Critical feedback for coherence collapse: inferring a laser's parameters from two onset levels

1. The data

A quantum-well distributed-feedback laser feeds a silicon photonic circuit. A reflection in the output fibre returns light to it after a round trip of τ = 50 ns. Let R be the returned power divided by the emitted power, both taken at the laser facet, and let L = 10 log₁₀R be the return level in dB.

The following readings are made for the exercise and rounded as data are. They describe a model laser at one fixed current.

(a) With the reflection blocked, a small disturbance makes the power ring. Three periods last t₃ = 0.501 ± 0.002 ns. In that time the peak excursion falls to the fraction r = 0.37 ± 0.01 of its starting value.

(b) With the reflection present, the delay is trimmed through all feedback phases. The lowest level at which the ringing of some steady state stops decaying is L_c = −40.3 ± 0.1 dB.

(c) The delay is trimmed to keep the laser at the frequency it has without feedback. The ringing of this state stops decaying at L_u = −39.2 ± 0.1 dB.

The uncertainties are independent standard errors. In addition, the two levels share one unknown calibration offset, with a standard error of 0.5 dB.

Find the relaxation damping γ, the linewidth enhancement factor α (also written α_H), the critical field feedback rate η_c, and the coupling constant k that converts a return into a feedback rate through η = k√R.

Predict: which of the four will suffer from the calibration offset? Keep your answer until section 6.

2. The model and its steady states

We assume a single mode, a gain linear in the carrier number, no noise, and a single return of light in the laser's own polarisation, with R ≪ 1. The field is E(t) exp(iω₀t), where ω₀ is the angular frequency without feedback, and P = |E|² is the photon number. The Lang-Kobayashi equations are

dE/dt = ½(1 + iα)GE + η exp(−iω₀τ) E(t − τ),   (1)

dG/dt = (G₀ − G)/τ_s − g(Γ + G)P.   (2)

Here Γ is the photon loss rate, G the gain rate minus Γ, g the gain rate added per carrier, τ_s the carrier lifetime, and G₀ the value that the pump would give G without light. We take α > 0 and define θ = arctan α.

A steady state has E proportional to exp[i(ω − ω₀)t] and the feedback phase φ = ωτ. The real and imaginary parts of (1) give

G_s = −2η cos φ,
ω − ω₀ = −η√(1 + α²) sin(φ + θ).   (3)

Multiplying the second line by τ gives the ω₀τ that produces any chosen φ. Trimming the delay on the scale of an optical period therefore reaches every phase.

3. Small disturbances

Predict: without feedback the optical phase does not act back on the power. Does that survive when light returns?

Multiply the steady field by exp(a + iψ) and put G = G_s + u, with a, ψ and u small and real. For disturbances proportional to exp(st), the difference between present and delayed values enters through

K = η[1 − exp(−sτ)].

Linearising (1) and (2) gives

sa = u/2 − K(a cos φ + ψ sin φ),
sψ = αu/2 − K(ψ cos φ − a sin φ),
su = −γu − 2ω_R²a,   (4)

with γ = 1/τ_s + gP and ω_R² = gP(Γ + G_s). The term in ψ sin φ answers the question. A gain change shifts the phase through α, and interference with the delayed field turns that shift into an amplitude change.

The determinant of (4) must vanish:

D(s) = (s + γ)(s² + 2sK cos φ + K²) + ω_R²[s + K(cos φ − α sin φ)] = 0.   (5)

For K = 0 this is s(s² + γs + ω_R²) = 0. The photon number then rings at the angular frequency √(ω_R² − γ²/4) under the envelope exp(−γt/2). This fixes our convention: γ is twice the decay rate of the envelope.

The root s = 0 persists with feedback and expresses the free choice of optical phase. The slope of D there is

D′(0) = ω_R²[1 + ητ√(1 + α²) cos(φ + θ)].

Since D is positive for large real s, a negative slope forces a positive real root. A state with negative slope is unstable and cannot be held.

4. The critical feedback rate

Assume weak damping and weak feedback: γ ≪ ω_R and η√(1 + α²) ≪ ω_R. By (2) and (3), feedback changes P by the fraction 2ηγ cos φ/ω_R² to first order in η, and it changes γ and ω_R² by smaller fractions. These are products of two small ratios, so we keep the values that γ and ω_R have without feedback.

Expand (5) about s = iω_R to first order in s − iω_R, γ and K, leaving the exponential in K intact:

s − iω_R = −γ/2 − (ηB/2)[1 − exp(−sτ)],
B = cos φ + α sin φ = √(1 + α²) cos(φ − θ).   (6)

Predict: which sign of B is dangerous, and how should the delay compare with the ringing period to do the most harm?

If Re s ≥ 0, the real part of the square bracket lies between 0 and 2. A root that does not decay therefore needs B < 0 and η|B| ≥ γ/2. The bracket reaches 2 when the delay is an odd number of half periods.

To see whether this bound is reached, put s = iΩ and Ωτ = (2m + 1)π + x, with m an integer and |x| < π. The real and imaginary parts of (6) become

η = [γ/(2|B|)] [1 + tan²(x/2)],   (7)

x + (γτ/2) tan(x/2) = ω_Rτ − (2m + 1)π.   (8)

Choose m so that the right side of (8) is at most π in magnitude. Both terms on the left have the same sign, so |tan(x/2)| ≤ 2π/(γτ). The onset thus exceeds γ/(2|B|) by a fraction of at most (2π/γτ)². We assume a long cavity, γτ ≫ 2π, and take the onset as η = γ/(2|B|).

We define the critical feedback for coherence collapse as the smallest η at which the relaxation oscillation of a steady state stops decaying. The worst phase is φ = θ + π, where B = −√(1 + α²). Hence

η_c = γ/[2√(1 + α²)].   (9)

At this phase cos(φ + θ) = (α² − 1)/(α² + 1). For α > 1 the slope D′(0) is then positive at any delay, so the slope test does not exclude this state. Equation (9) describes reading (b).

Predict: is the state of reading (c) more or less tolerant of feedback?

By (3), an unshifted frequency requires φ = −θ or φ = π − θ. The second choice has a negative slope once ητ√(1 + α²) > 1. For η ≥ η_c this product is at least γτ/2, so we are left with φ = −θ. There B = (1 − α²)/√(1 + α²), which is negative for α > 1, and the onset is

η_u = (γ/2) √(1 + α²)/(α² − 1).   (10)

The unshifted state is more tolerant, because (9) is the same expression with α² + 1 in the denominator. For α² ≫ 1 both approach (γ/2)√(1 + α²)/α², which lies between them. That common form erases the gap between the two onsets, so we keep (9) and (10) distinct for the inversion.

5. Inverting the data

The envelope in reading (a) gives r = exp(−γt₃/2), so

γ = (2/t₃) ln(1/r),   ω_R² = (6π/t₃)² + γ²/4.   (11)

The results are γ = 3.97 ns⁻¹ and ω_R/2π = 6.00 GHz.

Predict: reading (b) now fixes the product k√(1 + α²). Would a measurement of the largest frequency shift separate k from α?

It would not. By (3) the largest shift is k√(1 + α²)√R, which contains the same product. At the level L_c it equals γ/2, or 316 MHz in ordinary frequency, whatever α is.

Reading (c) does separate them. Write Λ = (ln 10)/20, so that √R = exp(ΛL). In the ratio of the two onsets both k and γ cancel:

ρ = η_u/η_c = exp[Λ(L_u − L_c)] = (α² + 1)/(α² − 1).

Solving for α and then using (9) gives

α = √[(ρ + 1)/(ρ − 1)],   (12)

η_c = (γ/2)√[(ρ − 1)/(2ρ)],   k = η_c exp(−ΛL_c).   (13)

The gap of 1.1 dB means ρ = 1.135. It follows that α = 3.98, η_c = 0.484 ns⁻¹ and k = 50.1 ns⁻¹.

6. How the errors carry through

Predict: each level has an independent error of 0.1 dB, which is 1.2 % in √R. Will α be known about that well?

We propagate errors to first order and add independent contributions in quadrature. Differentiating (11) gives

δγ/γ = −δt₃/t₃ − δr/[r ln(1/r)],   (14)

a standard error of 2.7 %. For the ratio, δρ/ρ = Λ(δL_u − δL_c). The shared offset cancels, and the two independent errors leave 1.6 %. Differentiating (12) gives

δα/α = −[ρ/(ρ² − 1)] δρ/ρ = −[(α⁴ − 1)/(4α²)] δρ/ρ.   (15)

The magnifying factor is 3.94, so α is uncertain by 6.4 %. The factor grows as α²/4 for large α, because ρ approaches 1 and the two onsets merge.

The unshifted state tolerates a higher return than the state of worst phase, but by less and less as α grows, as the plot of (10) and (9) as return levels shows for fixed γ = 3.97 ns⁻¹ and k = 50.1 ns⁻¹. The gap shrinks from 4.4 dB at the left edge to 0.27 dB at the right. The curves meet their readings at α = 3.98, where they are already nearly parallel, so a small error in the gap moves the inferred α a long way.

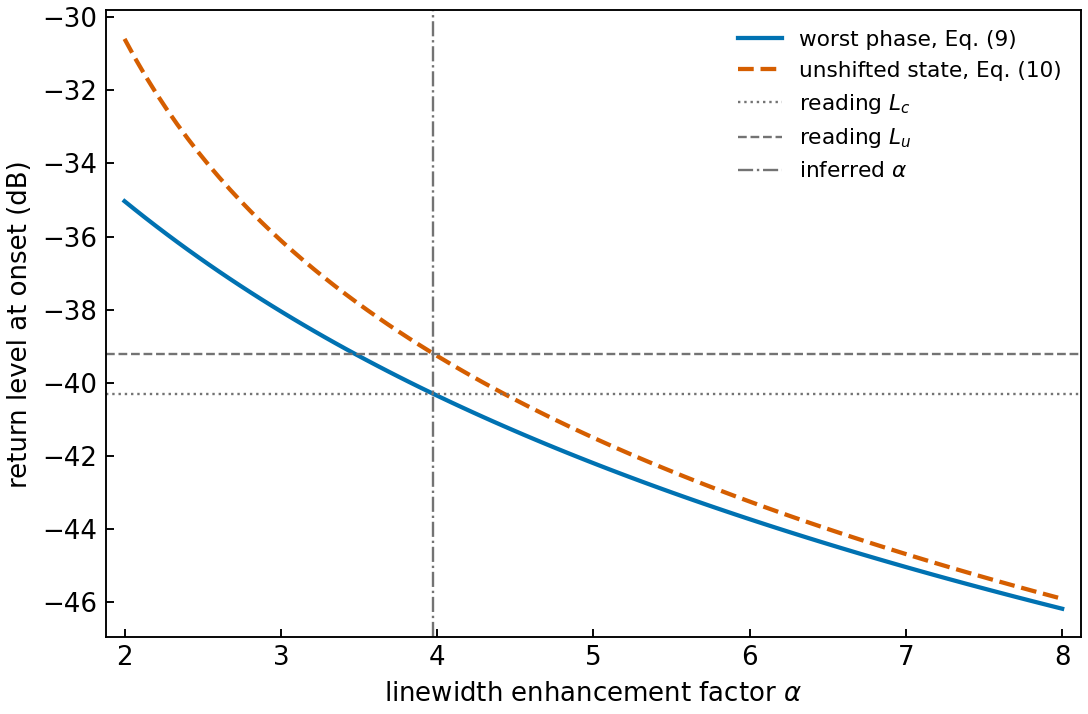

Now put h = 1/[2(ρ − 1)] = (α² − 1)/4, which here is 3.70. With δL₀ the shared offset, and δL_c and δL_u the independent errors, (13) gives

δη_c/η_c = δγ/γ + h δρ/ρ,   (16)

δk/k = δγ/γ + Λ[h δL_u − (h + 1) δL_c − δL₀].   (17)

This settles the opening question: of the four parameters, k alone carries the calibration offset. The inferred values and their standard errors are

γ = 3.97 ± 0.11 ns⁻¹,
α = 3.98 ± 0.25,
η_c = 0.484 ± 0.032 ns⁻¹,
k = 50.1 ± 4.7 ns⁻¹.

The readings were made from the assumed model values α = 4, γ = 4 ns⁻¹, k = 50 ns⁻¹ and ω_R/2π = 6 GHz. The inferred α, γ and k each lie within one standard error of these.

7. Checking the premises

The inferred α exceeds 1, and the return at the higher onset is R = 1.2 × 10⁻⁴. The product γτ is 198, so the finite delay raises either onset by at most 0.10 %. The ratio γ/ω_R is 0.11, and η_c√(1 + α²)/ω_R is half of that.

Predict: could the terms dropped from (6), once magnified by (15), rival the error of the data?

Test this with the full determinant. For s = iΩ the definition of K gives η = 1/[2 Re(1/K)]. Equation (5) is a quadratic in K. Take its root of smaller modulus at the inferred α, γ and ω_R, and minimise η over Ω near ω_R, treating Ω as continuous for a long cavity.

Done numerically at the two phases, this changes η_c by −0.34 % and η_u by −0.38 %. Through (15), the change in their ratio corresponds to 0.2 % in α, less than a fifth of its standard error.

8. Using the result

Suppose that a change of current raises the damping to a specified γ′ = 6 ns⁻¹, with α and k unchanged and the premises of section 4 still met.

Predict: should the errors of α and k be added in quadrature to find the error of the new critical level?

They should not, because both contain δρ. By (15), the relative change of √(1 + α²) is −h δρ/ρ, which cancels the term +h δρ/ρ that k inherits from η_c. Equation (9) with η = k√R gives directly

L_c′ = L_c + 20 log₁₀(γ′/γ).

Its error is δL_c + δL₀ − δγ/(Λγ), so the new critical level is -36.7 ± 0.56 dB. Treating α and k as independent would give the larger error of 0.97 dB. The critical level depends on α and k through the product k√(1 + α²), which readings (a) and (b) fix without the small gap between the two onsets.